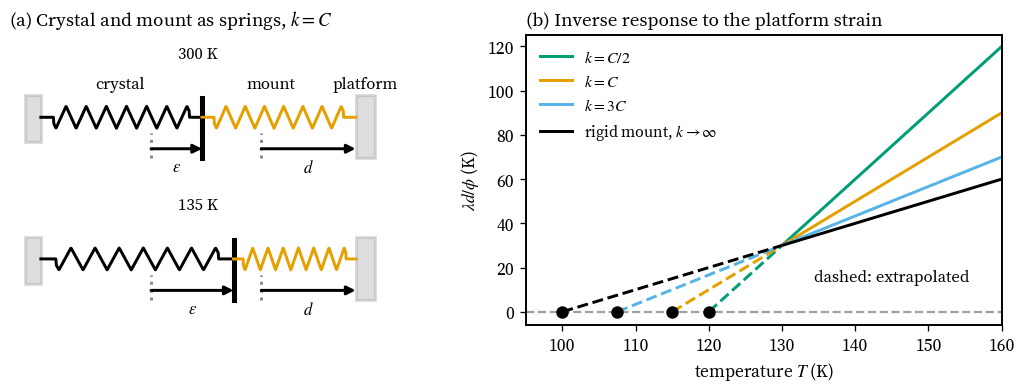

How stiff must a mount be to get a crystal's Weiss temperature right to 2 K?

The lines come from a mean-field model with round parameters, not a particular material. A platform strain $d$ acts through a mount of stiffness $k$ on a crystal of bare shear modulus $C$. It induces an orbital imbalance $\phi$, with coupling $\lambda$. Extrapolating $\lambda d/\phi$ to zero gives the apparent Weiss temperature; the rigid mount gives the true one.

**Read.** In panel (b), find the temperature where all four lines cross, and subtract that of the black line's dot. With each read to ±1 K, the difference is $\Delta = 30 \pm 2$ K.

The lines cross where the crystal's effective shear stiffness vanishes: it offers no resistance, so even a soft mount passes on the full platform strain.

**Calculate.** In this model, a finite $k$ raises the apparent Weiss temperature by

$$\delta=\frac{\Delta}{1+k/C}.$$

Test this on the orange dot: $k=C$ should put it midway between the black line's dot and the crossing. For $\delta = 2$ K,

$$\frac{k}{C}=\frac{\Delta}{\delta}-1=\frac{30\pm2}{2}-1=14\pm1.$$

Reaching 1 K would take $k/C\approx29$. Dividing by the crystal's own strain $\varepsilon$ instead of $d$ removes the shift for any mount.